\section{Effective width of a deep quantum well with unequal masses}

\subsection{Premises and conventions}

A symmetric well of width $L$ occupies $|z|<L/2$ along the growth axis $z$. The barriers on both sides extend to infinity. The derivation rests on four premises.

\begin{enumerate}
\item The carrier is a heavy hole at zero in-plane wave vector. One envelope function $\psi(z)$ describes it, and its coupling to other bands is left out.
\item The bands are flat. The hole energy $E$ is counted from the valence-band edge of the well and grows away from the gap, so that the band edge lies at $0$ in the well and at $V>0$ in the barriers.
\item The mass along $z$ is $m_w>0$ in the well and $m_b>0$ in the barriers. Strain and composition enter through $m_w$, $m_b$ and $V$ alone.
\item The envelope is continuous and square-integrable, and it obeys the BenDaniel--Duke equation
\begin{equation}
-\frac{\hbar^2}{2}\frac{d}{dz}\left[\frac{1}{m(z)}\frac{d\psi}{dz}\right]+U(z)\,\psi=E\,\psi ,
\label{eq:bdd}
\end{equation}
where $m(z)$ and $U(z)$ are the piecewise constant mass and band edge.
\end{enumerate}

The following abbreviations are used:
\begin{equation}
\kappa=\frac{\sqrt{2m_bV}}{\hbar},\qquad
r=\frac{m_b}{m_w},\qquad
P=\frac{L\sqrt{2m_wV}}{\hbar},\qquad
s=\sqrt{\frac{E}{V}} .
\label{eq:abbr}
\end{equation}
The deep-well limit means $P\to\infty$ at fixed mass ratio $r$ and fixed level number $n$. The result to be derived is that the levels then follow the hard-wall formula with $L$ replaced by
\begin{equation}
L_{\rm eff}=L+2\ell,\qquad \ell=\frac{m_b}{m_w\kappa}.
\label{eq:leff}
\end{equation}

\subsection{Matching conditions and energy window}

Integrate Eq.~\eqref{eq:bdd} over a short interval of length $2\eta$ centred on an interface at $z=a$. This gives
\begin{equation}
\left.\frac{1}{m}\frac{d\psi}{dz}\right|_{a+\eta}-\left.\frac{1}{m}\frac{d\psi}{dz}\right|_{a-\eta}
=\frac{2}{\hbar^2}\int_{a-\eta}^{a+\eta}(U-E)\,\psi\,dz .
\end{equation}
The integrand on the right is bounded, so the integral vanishes as $\eta\to0$. Hence $\psi$ and $\psi'/m$ are both continuous at each interface, while $\psi'$ itself jumps if the masses differ.

Bound states require $0<E<V$. To see the upper limit, suppose $E\ge V$. The barrier solutions are then sinusoidal or linear in $z$, and a nonzero solution of either kind is not square-integrable. The envelope would have to vanish in the barriers. By the matching conditions $\psi$ and $\psi'$ would then vanish at the edges of the well, and therefore throughout it.

For the lower limit, take $\psi$ real, multiply Eq.~\eqref{eq:bdd} by $\psi$ and integrate over all $z$. Integration by parts produces terms $\psi\psi'/m$ at the interfaces, which cancel by continuity, and terms at infinity, which vanish because $\psi$ decays exponentially there. What remains is
\begin{equation}
E\int\psi^2dz=\int\frac{\hbar^2}{2m}\left(\frac{d\psi}{dz}\right)^2dz+V\int_{|z|>L/2}\psi^2dz .
\label{eq:positive}
\end{equation}
The right-hand side is positive, because a square-integrable envelope that is not zero cannot be constant. Thus $E>0$.

\subsection{Quantization condition}

Within this window define the real wave numbers
\begin{equation}
k=\frac{\sqrt{2m_wE}}{\hbar},\qquad q=\frac{\sqrt{2m_b(V-E)}}{\hbar}.
\label{eq:kq}
\end{equation}
For $z>L/2$ the square-integrable solution is a multiple of $e^{-qz}$. It fixes $\psi$ and $\psi'/m$ at the right interface up to one common factor, and these two values fix the solution everywhere to the left. Each bound level is therefore nondegenerate. Since $m$ and $U$ are even in $z$, the function $\psi(-z)$ solves the same equation at the same energy. It must be a multiple of $\psi(z)$, and applying the reflection twice shows that the factor is $+1$ or $-1$.

Inside the well the envelope is thus $A\cos kz$ or $A\sin kz$. Continuity of $\psi$ and $\psi'/m$ at $z=L/2$ makes the ratio $\psi'/(m\psi)$ equal to $-q/m_b$ on both sides. The two parities give
\begin{equation}
\tan\frac{kL}{2}=\frac{m_wq}{m_bk}\quad\text{(even)},\qquad
\cot\frac{kL}{2}=-\frac{m_wq}{m_bk}\quad\text{(odd)}.
\label{eq:parity}
\end{equation}
Introduce the angle
\begin{equation}
\theta=\arctan\frac{m_bk}{m_wq},\qquad 0<\theta<\frac{\pi}{2},
\label{eq:theta}
\end{equation}
for which $\cot\theta=m_wq/(m_bk)$. The even condition becomes $\tan(kL/2)=\tan(\pi/2-\theta)$, so that $kL=(2j+1)\pi-2\theta$ with integer $j$. The odd condition becomes $\cot(kL/2)=\cot(-\theta)$, so that $kL=2j\pi-2\theta$. Since $kL$ is positive, $j\ge0$ in the first case and $j\ge1$ in the second. Both cases are contained in
\begin{equation}
kL+2\theta=n\pi,\qquad n=1,2,3,\dots,
\label{eq:quant}
\end{equation}
where odd $n$ belongs to even envelopes and even $n$ to odd envelopes.

In terms of $s$, Eqs.~\eqref{eq:abbr} and \eqref{eq:kq} give $kL=Ps$ and
\begin{equation}
\frac{m_bk}{m_wq}=\frac{m_b}{m_w}\sqrt{\frac{m_wE}{m_b(V-E)}}=\frac{\sqrt r\,s}{\sqrt{1-s^2}} .
\end{equation}
The levels are therefore the solutions of
\begin{equation}
Ps+2\theta(s)=n\pi,\qquad
\theta(s)=\arctan\frac{\sqrt r\,s}{\sqrt{1-s^2}},\qquad 0<s<1 .
\label{eq:squant}
\end{equation}
Differentiation of the arctangent yields
\begin{equation}
\frac{d\theta}{ds}=\frac{\sqrt r}{\sqrt{1-s^2}\,\left[1+(r-1)s^2\right]}>0 ,
\label{eq:dtheta}
\end{equation}
where the bracket is positive because it equals $(1-s^2)+rs^2$. The left-hand side of Eq.~\eqref{eq:squant} thus rises continuously from $0$ at $s=0$ to $P+\pi$ as $s\to1$. Level $n$ exists if and only if $(n-1)\pi<P$, and it is then unique.

\subsection{Expansion for a deep well}

Equation~\eqref{eq:squant} implies $s<n\pi/P$, because $\theta$ is positive. In the deep-well limit $s$ therefore tends to zero, and $\theta$ may be expanded. From Eq.~\eqref{eq:dtheta},
\begin{equation}
\frac{d\theta}{ds}=\sqrt r\left[1+\left(\frac32-r\right)s^2+O(s^4)\right],
\end{equation}
and integration from $\theta(0)=0$ gives
\begin{equation}
\theta(s)=\sqrt r\,s+\sqrt r\left(\frac12-\frac r3\right)s^3+O(s^5).
\label{eq:thetaseries}
\end{equation}

Collect the linear terms of Eq.~\eqref{eq:squant} on the left and set $Q=P+2\sqrt r$:
\begin{equation}
Qs=n\pi-2\sqrt r\left(\frac12-\frac r3\right)s^3+O(s^5).
\label{eq:collect}
\end{equation}
To leading order $s=s_0$ with $s_0=n\pi/Q$. The corresponding energy is $E_n^{\rm eff}=Vs_0^2$. To write it with lengths, note that
\begin{equation}
\frac{2\sqrt r\,L}{P}=\frac{2\hbar}{\sqrt{2m_wV}}\sqrt{\frac{m_b}{m_w}}
=\frac{2m_b}{m_w}\,\frac{\hbar}{\sqrt{2m_bV}}=2\ell .
\end{equation}
Hence $Q=P(1+2\ell/L)=L_{\rm eff}\sqrt{2m_wV}/\hbar$, and
\begin{equation}
E_n^{\rm eff}=V\frac{n^2\pi^2}{Q^2}=\frac{\hbar^2\pi^2n^2}{2m_wL_{\rm eff}^2},
\qquad L_{\rm eff}=L+\frac{2m_b}{m_w\kappa}.
\label{eq:result}
\end{equation}
This is the hard-wall formula with the width of Eq.~\eqref{eq:leff}.

The next term follows by inserting $s=s_0$ into the cubic term of Eq.~\eqref{eq:collect}:
\begin{equation}
s=s_0\left[1-\frac{\sqrt r}{Q}\left(1-\frac{2r}{3}\right)s_0^2+O(Q^{-5})\right].
\end{equation}
Squaring and multiplying by $V$ gives
\begin{equation}
E_n=E_n^{\rm eff}\left[1-\frac{2\sqrt r}{Q}\left(1-\frac{2r}{3}\right)\frac{E_n^{\rm eff}}{V}+O(Q^{-5})\right].
\label{eq:next}
\end{equation}
Since $E_n^{\rm eff}/V=n^2\pi^2/Q^2$, the relative error of Eq.~\eqref{eq:result} is of order $P^{-3}$. The shift from the hard-wall energy $E_n^\infty=\hbar^2\pi^2n^2/(2m_wL^2)$ is of lower order:
\begin{equation}
\frac{E_n}{E_n^\infty}=\left(1+\frac{2\sqrt r}{P}\right)^{-2}+O(P^{-3})
=1-\frac{4\sqrt r}{P}+\frac{12r}{P^2}+O(P^{-3}).
\end{equation}
The effective width thus accounts for both the first and the second correction in $1/P$, with the same length for every fixed $n$.

\subsection{Sign of the error}

For $r\le3/2$ the effective-width formula is a strict upper bound for every bound level. Put $y=s^2$ with $0<y<1$. The bracket in Eq.~\eqref{eq:dtheta} is positive and at most $1+y/2$, so the squared denominator obeys
\begin{equation}
(1-y)\left[1+(r-1)y\right]^2\le(1-y)\left(1+\frac y2\right)^2=1-\frac{3y^2}{4}-\frac{y^3}{4}<1 .
\end{equation}
It follows that $d\theta/ds>\sqrt r$ and, after integration, that $\theta(s)>\sqrt r\,s$. Equation~\eqref{eq:squant} then gives $n\pi>(P+2\sqrt r)s=Qs$, hence
\begin{equation}
E_n<E_n^{\rm eff}\qquad\text{for } m_b\le\tfrac32m_w .
\label{eq:bound}
\end{equation}
For $r>3/2$ the correction in Eq.~\eqref{eq:next} is positive, and a fixed level of a sufficiently deep well lies above $E_n^{\rm eff}$.

\subsection{Meaning of the added length}

Equation~\eqref{eq:quant} can be written as $k(L+2\theta/k)=n\pi$. If the sinusoidal envelope of the well is continued past the interfaces, its first zeros outside lie at the distance $\theta/k$ from them. In the deep-well limit this distance tends to $\ell$ in the sense that $\theta/(k\ell)\to1$. The barrier envelope decays over the different length $1/q$, which tends to $1/\kappa$ in the same sense. The factor $m_b/m_w$ between the two lengths comes from the jump of $\psi'$ at the interface. Written with the masses,
\begin{equation}
\ell=\frac{\hbar}{m_w}\sqrt{\frac{m_b}{2V}} .
\end{equation}
At fixed $m_w$ and $V$, a heavier barrier mass shortens the decay length as $m_b^{-1/2}$ but raises the effective width, because $\ell$ grows as $m_b^{1/2}$.

The probability $w_n$ of finding the hole in the barriers follows from the same envelope. By Eq.~\eqref{eq:quant}, $\psi^2=A^2\sin^2\theta$ at the interfaces for both parities. The two barriers together contribute $A^2\sin^2\theta/q$ to the norm, and the well contributes $A^2[L/2+\sin(2\theta)/(2k)]$. Therefore
\begin{equation}
w_n=\frac{\sin^2\theta/q}{L/2+\sin(2\theta)/(2k)+\sin^2\theta/q}.
\label{eq:weight}
\end{equation}
In the deep-well limit $\theta\to k\ell$ and $q\to\kappa$ to leading order. With $k^2/\kappa^2=m_wE_n/(m_bV)$ the numerator becomes $k^2\ell^2/\kappa=\ell E_n/V$, and the denominator becomes $L/2+\ell=L_{\rm eff}/2$. The result is
\begin{equation}
w_n=\frac{2\ell}{L_{\rm eff}}\,\frac{E_n}{V}\left[1+O(P^{-2})\right].
\label{eq:weightdeep}
\end{equation}
The Hellmann--Feynman theorem gives the same leading term. At fixed masses $V$ enters the Hamiltonian as a factor of the barrier region alone, so $dE_n/dV=w_n$. Since $\ell\propto V^{-1/2}$, differentiation of Eq.~\eqref{eq:result} gives $dE_n^{\rm eff}/dV=2\ell E_n^{\rm eff}/(L_{\rm eff}V)$.

\subsection{Numerical illustration}

Consider a model of a heavy-hole well of Ge between barriers of Si$_{0.2}$Ge$_{0.8}$, with $L=$ 16 nm. The masses along the growth axis are assumed to be $m_w=$ 0.20 $m_e$ and $m_b=$ 0.22 $m_e$, where $m_e$ is the free-electron mass, and the valence-band step is assumed to be $V=$ 0.13 eV. The energies below are results of this model.

The definitions give $r=$ 1.10 and $P=$ 13.22, so the well holds 5 bound levels. The decay constant is $\kappa=$ 0.866 nm$^{-1}$, which corresponds to a decay length $1/\kappa=$ 1.15 nm. The added length per interface is $\ell=$ 1.27 nm, and the effective width is
\begin{equation}
L_{\rm eff}=L+2\ell=18.54\ \text{nm}.
\end{equation}
The two lowest levels, in meV, are as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
 & $n=1$ & $n=2$ \\
\hline
Hard walls at the width $L$ & 7.344 & 29.38 \\
Effective width, Eq.~\eqref{eq:result} & 5.470 & 21.88 \\
With the next term, Eq.~\eqref{eq:next} & 5.462 & 21.75 \\
Numerical root of Eq.~\eqref{eq:squant} & 5.462 & 21.74 \\
\hline
\end{tabular}
\end{center}

For the ground level the effective-width formula exceeds the numerical root by 0.16 percent, and the hard-wall formula at the width $L$ exceeds it by 34.5 percent. The sign agrees with Eq.~\eqref{eq:bound}, since $r<3/2$. If the mass ratio were dropped and $1/\kappa$ were added at each interface in place of $\ell$, the ground level would come out at 5.609 meV, which is 2.7 percent above the root. The barrier probability of the ground level is 0.58 percent from Eq.~\eqref{eq:weight} and 0.58 percent from the leading term of Eq.~\eqref{eq:weightdeep} with $E_1^{\rm eff}$ as the energy.

The replacement of $L$ by $L_{\rm eff}$ in Eq.~\eqref{eq:result} is illustrated by the ratio $E_n/E_n^\infty$, plotted against the well width for $m_w=$ 0.20 $m_e$, $m_b=$ 0.22 $m_e$ and $V=$ 0.13 eV, with the numerical roots of Eq.~\eqref{eq:squant} for $n=1$ and $n=2$ beside the single effective-width curve. In wide wells both roots merge with that curve while all three are still clearly below the hard-wall value 1. In narrow wells the roots fall below the effective-width curve, the second level more than the first.

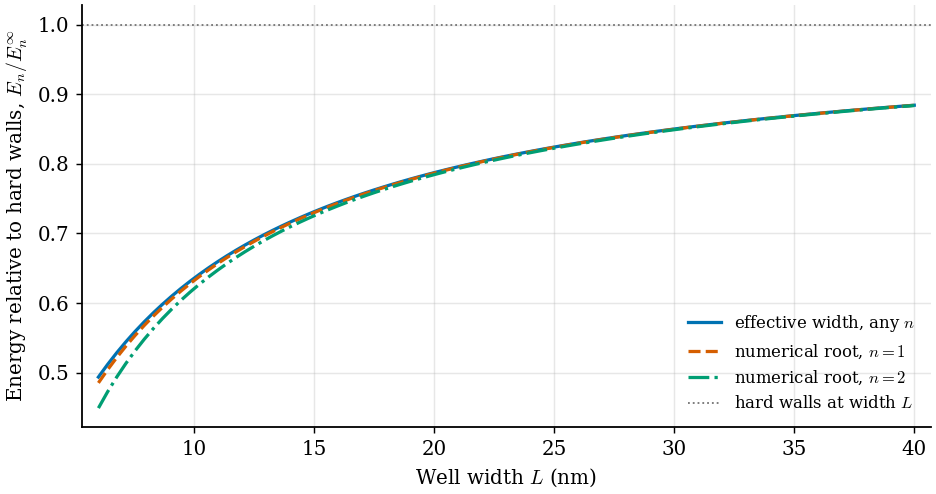

